# The Debye length: how sharp is a depletion edge?

The depletion approximation ends the mobile carriers at a wall, the dashed step. The solid curves follow from Poisson's equation with Boltzmann carriers, for p–n junctions in a made-up semiconductor at 273 K.

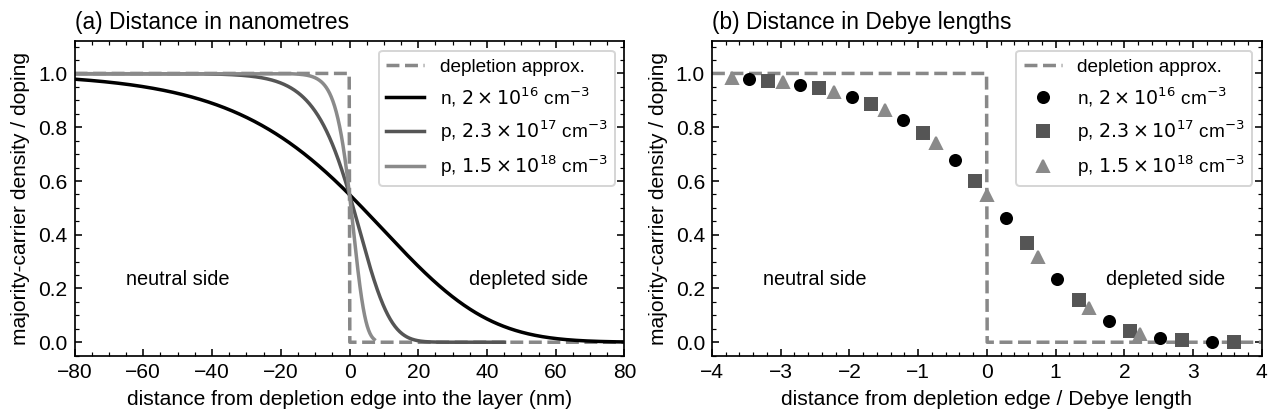

## Doping sets the blur

In panel (a), follow each curve down to 0.2. The black one gets there about 27 nm beyond the edge, the dark grey one after about 8 nm, a ratio of 3.4. The dopings differ by a factor of 11.5, whose square root is also 3.4.

The root comes from a balance. Bare dopant charge of density $qN$ over a distance $L$ changes the potential by about $qNL^2/\varepsilon$, where $\varepsilon$ is the permittivity. Carriers can spread against a change of about $kT/q$. Setting the two equal gives the **Debye length**

$$L_D=\sqrt{\frac{\varepsilon kT}{q^2N}}.$$

## One shape for every doping

Panel (b) measures distance in units of each side's own $L_D$, and all the points fall on one curve. Find where it passes 0.2, and divide 27 nm by that reading: you have the Debye length of the n side, a little over 20 nm. Doping the n side four times more heavily would halve it, with the shape in (b) unchanged.

Run time: the run behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
